# Quarter-wave resonance of a liquid film on a driven wafer

A liquid film on a vibrating wafer lies between two unlike boundaries: the wafer fixes the velocity at its base, and the free surface fixes the pressure at its top. From these two conditions we derive the pressure in the film and the thicknesses at which it resonates. At each **Predict** prompt, work out your answer before reading on.

## Premises and conventions

1. **Geometry.** At rest the film fills $0<z<h$, with $z$ pointing upward from the wafer surface. It is laterally unbounded. The velocity $v(z,t)$ is along $z$, and nothing varies along the wafer.
2. **Liquid.** The liquid is homogeneous and lossless, stays free of bubbles and feels no body force. At rest it has density $\rho$ and pressure $p_a$. A density change $\rho'$ produces the excess pressure $p=c^2\rho'$, where $c$ is the sound speed.
3. **Small amplitude.** We take $|p|\ll\rho c^2$, $|v|\ll c$, and displacements small compared with $h$ and the wavelength. We keep terms of first order and apply the boundary conditions at the rest positions of the surfaces.
4. **Pressure-free top.** The gas above the film stays at pressure $p_a$. A flat surface carries no Laplace pressure, so $p(h,t)=0$.
5. **Driven base.** The liquid follows the upper face of the wafer, whose velocity is prescribed whatever the load: $v(0,t)=u_0\cos\omega t$, with $u_0>0$ and $\omega=2\pi f$.

Steady oscillations are written $p=\mathrm{Re}[P(z)e^{-i\omega t}]$ and $v=\mathrm{Re}[V(z)e^{-i\omega t}]$, so $|P|$ and $|V|$ are peak amplitudes. The wavenumber, wavelength and acoustic impedance are

$$k=\frac{\omega}{c},\qquad \lambda=\frac{2\pi}{k}=\frac{c}{f},\qquad Z=\rho c .$$

## Step 1. The field equations

Newton's second law for the inviscid liquid and conservation of mass read

$$(\rho+\rho')\left(\frac{\partial v}{\partial t}+v\frac{\partial v}{\partial z}\right)=-\frac{\partial p}{\partial z},\qquad \frac{\partial\rho'}{\partial t}+\frac{\partial}{\partial z}\big[(\rho+\rho')v\big]=0 .$$

> **Predict.** Which terms survive at first order?

Every product of two or more of the small quantities $\rho'$ and $v$ drops out by premise 3. Replacing $\rho'$ by $p/c^2$ leaves

$$\rho\frac{\partial v}{\partial t}=-\frac{\partial p}{\partial z},\qquad \frac{\partial p}{\partial t}=-\rho c^2\frac{\partial v}{\partial z}. \tag{1}$$

For a steady oscillation each time derivative becomes a factor $-i\omega$. Since $\omega\rho=kZ$ and $\omega/(\rho c^2)=k/Z$,

$$\frac{dP}{dz}=ikZ\,V,\qquad \frac{dV}{dz}=\frac{ik}{Z}\,P. \tag{2}$$

Differentiating the first equation and inserting the second gives $d^2P/dz^2=-k^2P$. We write its general solution in terms of the depth $h-z$ below the free surface:

$$P(z)=A\sin k(h-z)+B\cos k(h-z).$$

## Step 2. The boundary conditions

> **Predict.** Which constant does the free surface remove? Is that surface a node or an antinode of velocity?

At $z=h$ the sine vanishes and the cosine equals 1, so premise 4 requires $B=0$. The first of equations (2) then gives

$$V(z)=\frac{1}{ikZ}\frac{dP}{dz}=\frac{iA}{Z}\cos k(h-z).$$

The free surface is therefore a pressure node and a velocity antinode.

Premise 5 requires $V(0)=u_0$, that is, $(iA/Z)\cos kh=u_0$. Provided $\cos kh\neq0$, this fixes $A=-iZu_0/\cos kh$, and

$$P(z)=-iZu_0\frac{\sin k(h-z)}{\cos kh},\qquad V(z)=u_0\frac{\cos k(h-z)}{\cos kh}. \tag{3}$$

The modulus of $P$ is the pressure amplitude:

$$\boxed{\,|P(z)|=\rho c\,u_0\left|\frac{\sin k(h-z)}{\cos kh}\right|\,} \tag{4}$$

The numerator sets the shape, with nodes at depths $0,\ \lambda/2,\ \lambda,\dots$ as far as the film extends. The denominator sets the strength. Because $|P|\le Zu_0/|\cos kh|$ and $|V|\le u_0/|\cos kh|$, the conditions on pressure and velocity in premise 3 are met when $u_0\ll c\,|\cos kh|$.

## Step 3. The pressure on the wafer

> **Predict.** What pressure does the wafer feel under a film much thinner than the wavelength? Use Newton's law before you use equation (3).

Since $\mathrm{Re}[-ie^{-i\omega t}]=-\sin\omega t$, the real fields are

$$p=-Zu_0\frac{\sin k(h-z)}{\cos kh}\sin\omega t,\qquad v=u_0\frac{\cos k(h-z)}{\cos kh}\cos\omega t. \tag{5}$$

At the base this gives

$$p(0,t)=-Zu_0\tan(kh)\,\sin\omega t. \tag{6}$$

For $kh\ll1$ we replace $\tan kh$ by $kh$ and find $p(0,t)\approx-\rho h\,\omega u_0\sin\omega t$. This is the mass per area, $\rho h$, times the acceleration of the wafer: a thin film moves as one body.

The power per area that the wafer delivers is $p(0,t)\,v(0,t)$. It is proportional to $\sin\omega t\cos\omega t$ and averages to zero over a period, so the steady film returns all the energy it receives.

## Step 4. The resonant thicknesses

> **Predict.** Does the film resonate when it is half a wavelength thick, or a quarter?

At $h=\lambda/2$ we have $\cos kh=-1$. The largest pressure amplitude in the film is then $Zu_0$, and the pressure on the wafer vanishes. Resonance requires instead that the denominator of equation (4) go to zero, which happens at $kh=(2n+1)\pi/2$. With $k=2\pi/\lambda$ the resonant thicknesses are

$$\boxed{\,h_n=(2n+1)\frac{\lambda}{4},\qquad n=0,1,2,\dots\,} \tag{7}$$

A film of fixed thickness accordingly resonates at the frequencies $f_n=(2n+1)c/(4h)$. These are its natural frequencies on a wafer at rest: for $u_0=0$ the base condition becomes $A\cos kh=0$, which allows $A\ne0$ when $\cos kh=0$.

Travelling waves show why odd quarter wavelengths appear. Write $P=ae^{ikz}+be^{-ikz}$, an upward and a downward wave, so that $ZV=ae^{ikz}-be^{-ikz}$ by equations (2). The top condition gives $b=-ae^{2ikh}$, and the base condition gives $a=Zu_0+b$. Together,

$$a=Zu_0+\left(-e^{2ikh}\right)a .$$

The upward wave is the freshly launched wave $Zu_0$ plus its own echo. The echo carries the phase $2kh$ of the round trip and a sign reversal from the free surface. It returns in phase when $2kh$ is an odd multiple of $\pi$, which is equation (7).

Near a resonance put $h=h_n+\delta$. Then $\tan kh=-\cot k\delta$, and equation (6) gives

$$|P(0)|=Zu_0\,|\cot k\delta|\approx\frac{Zu_0}{k|\delta|}\qquad(k|\delta|\ll1). \tag{8}$$

The amplitude grows as the inverse of the detuning, and the pressure reverses its sign as $h$ passes through $h_n$.

## Step 5. Driving on resonance

> **Predict.** At $h=h_n$ no finite $A$ satisfies the base condition, so there is no steady solution. What does the film do instead?

We construct a solution that changes from cycle to cycle. By equations (5), the pair

$$p=-Z\sin k(h-z)\sin\omega t,\qquad v=\cos k(h-z)\cos\omega t$$

satisfies equations (1) and the top condition for every $\omega$, with $k=\omega/c$. Those equations are linear and do not contain $\omega$, so the derivative of the pair with respect to $\omega$ satisfies them too:

$$\frac{\partial p}{\partial\omega}=-Z\left[\frac{h-z}{c}\cos k(h-z)\sin\omega t+t\sin k(h-z)\cos\omega t\right],$$

$$\frac{\partial v}{\partial\omega}=-\frac{h-z}{c}\sin k(h-z)\cos\omega t-t\cos k(h-z)\sin\omega t .$$

Now set $\cos kh=0$. Then $\sin k(h-z)=\sin kh\cos kz$ and $\cos k(h-z)=\sin kh\sin kz$, and the second expression takes the value $-(h/c)\sin kh\cos\omega t$ at the base. Multiplying both expressions by $-cu_0/(h\sin kh)$ makes this value $u_0\cos\omega t$, as premise 5 demands. The result is

$$p=Zu_0\left[\frac{ct}{h}\cos kz\cos\omega t+\left(1-\frac zh\right)\sin kz\sin\omega t\right],$$

$$v=u_0\left[\frac{ct}{h}\sin kz\sin\omega t+\left(1-\frac zh\right)\cos kz\cos\omega t\right].$$

On the wafer,

$$p(0,t)=Zu_0\,\frac{ct}{h}\cos\omega t. \tag{9}$$

For $t>0$ the pressure is now in phase with the velocity, so the wafer does positive work in every cycle. The envelope rises by $2Zu_0$ in each round-trip time $2h/c$.

> **Predict.** Could a different initial state prevent this growth?

The acoustic energy per area is

$$E=\int_0^h\left(\frac{\rho v^2}{2}+\frac{p^2}{2\rho c^2}\right)dz .$$

By equations (1), the time derivative of the integrand is $-\partial(pv)/\partial z$. With $p(h,t)=0$ this gives $dE/dt=p(0,t)\,v(0,t)$. The difference of two solutions with the same drive has zero velocity at the base, so its energy is constant. The solution above has an energy whose leading term is $\rho c^2u_0^2t^2/(4h)$, and adding a field of constant energy cannot cancel that growth. Thus the oscillation builds up from any initial state, for as long as premises 2 and 3 hold.

## Step 6. Coupling through the wafer

Premise 5 prescribes the motion of the wetted face. For a wafer driven from below, we now prescribe the velocity $u_b\cos\omega t$ of the back face, $z=-d$, and treat $u_0$ as an unknown of either sign.

Take the wafer to be a lossless, laterally unbounded cubic crystal of density $\rho_s$, with a cube axis along $z$. Its motion is a uniaxial strain, so the normal stress is the elastic constant $C_{11}$ times that strain. With the compressive normal stress in the role of $p$, equations (1) and (2) hold in the wafer with

$$c_s=\sqrt{C_{11}/\rho_s},\qquad k_s=\omega/c_s,\qquad Z_s=\rho_sc_s .$$

> **Predict.** For a wafer thinner than a quarter of its own wavelength, does resonance move to a thicker or a thinner film?

Velocity and normal stress are continuous at $z=0$. The velocity $V_s$ in the wafer therefore has the value $u_0$ there and, by equations (2), the slope $ik_sP(0)/Z_s$. Inserting $P(0)=-iZu_0\tan kh$ gives

$$V_s(z)=u_0\left[\cos k_sz+\frac{Z}{Z_s}\tan kh\,\sin k_sz\right].$$

Setting $V_s(-d)=u_b$ and solving for $u_0$, we obtain

$$u_0=\frac{u_b\cos kh}{D},\qquad D=\cos kh\cos k_sd-\frac{Z}{Z_s}\sin kh\sin k_sd .$$

Equation (3) becomes $P(z)=-iZu_b\sin k(h-z)/D$. The profile in the film is unchanged, but resonance now requires $D=0$. For $\cos k_sd\ne0$ this condition is $\cot kh=(Z/Z_s)\tan k_sd$. Since $\cot k(h_n-\Delta)=\tan k\Delta$, its solutions are

$$h=h_n-\Delta,\qquad \Delta=\frac1k\arctan\left(\frac{Z}{Z_s}\tan k_sd\right). \tag{10}$$

For $0<k_sd<\pi/2$ the shift $\Delta$ is positive, so the resonant film is thinner. The quarter-wave rule (7) is recovered when $k_sd$ is a multiple of $\pi$, and in the limit $Z/Z_s\to0$ at fixed $k_sd$.

## Numerical illustration: a water film on silicon at 1 MHz

We represent water by a model liquid with an assumed density of 1000 kg/m³ and an assumed sound speed of 1500 m/s, so the results are those of this model. The wetted face moves with amplitude $u_0$ = 5 mm/s, and the ambient pressure is $p_a$ = 100 kPa.

The wavelength is 1.50 mm, and the pressure scale $Zu_0$ is 7.50 kPa. Equation (7) puts the first three resonances at 375.0 µm, 1125 µm and 1875 µm.

> **Predict.** How do the pressures on the wafer compare for films 350 µm and 400 µm thick?

Equations (3) give the following values.

| $h$ (µm) | $\tan kh$ | Pressure amplitude on the wafer (kPa) | Velocity amplitude of the free surface (mm/s) |
|---|---|---|---|
| 100 | 0.445 | 3.34 | 5.47 |
| 250 | 1.73 | 13.0 | 10 |
| 350 | 9.51 | 71.4 | 47.8 |
| 400 | −9.51 | 71.4 | 47.8 |
| 700 | −0.213 | 1.59 | 5.11 |

The two films lie equally far below and above $h_0$, so their pressures have equal amplitudes and opposite signs. In all five films, $|V|/c$ and $|P|/(\rho c^2)$ are bounded by 3.19 × 10⁻⁵ and the displacement amplitude by 7.61 nm, which satisfies premise 3.

The figure compares the pressure amplitude on the wafer, from equation (6), with its thin-film and near-resonance limits, for films thinner than $h_0$ at $f$ = 1 MHz and $u_0$ = 5 mm/s. A thin film moves as one body and follows $\rho h\omega u_0$, while a thicker one rises above this value and approaches the inverse-detuning law of equation (8). The amplitude passes $p_a$ at $h$ = 357 µm, and the curves stop short of $h_0$ = 375 µm, where it diverges.

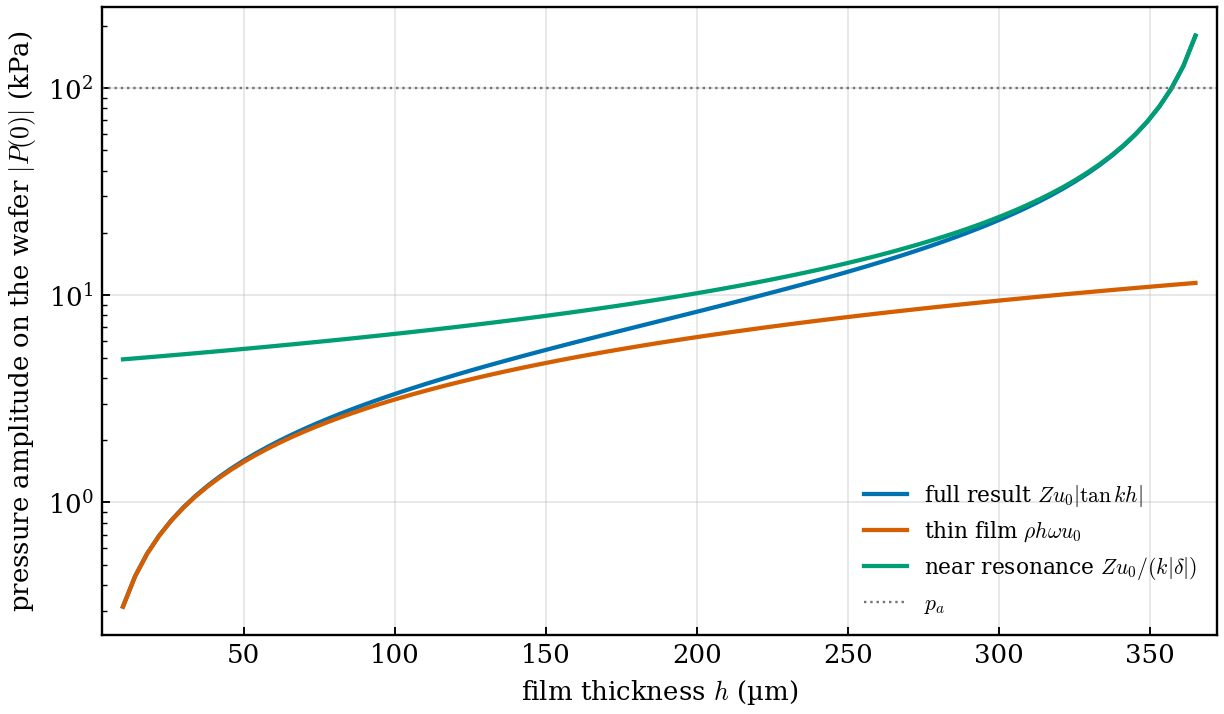

By equation (8), the pressure amplitude on the wafer exceeds $p_a$ when $|\delta|<k^{-1}\arctan(Zu_0/p_a)$, that is, within 17.9 µm of a resonant thickness. There the absolute pressure $p_a+p$ turns negative during part of each cycle, and premise 2 amounts to assuming that the liquid sustains this tension. At $h=h_0$, the envelope in equation (9) gains $4Zu_0$ = 30 kPa per period and reaches $p_a$ after 3.33 periods.

Finally, prescribe the motion at the back face of a silicon wafer 775 µm thick. We use the compiled value $C_{11}$ = 165.64 GPa (Oses 2018) and an assumed density of 2300 kg/m³. For this model wafer $c_s$ = 8486 m/s, $k_sd$ = 0.574 and $Z/Z_s$ = 0.0769. Equation (10) gives $\Delta$ = 11.8 µm, so the first resonance moves from 375 µm to 363 µm.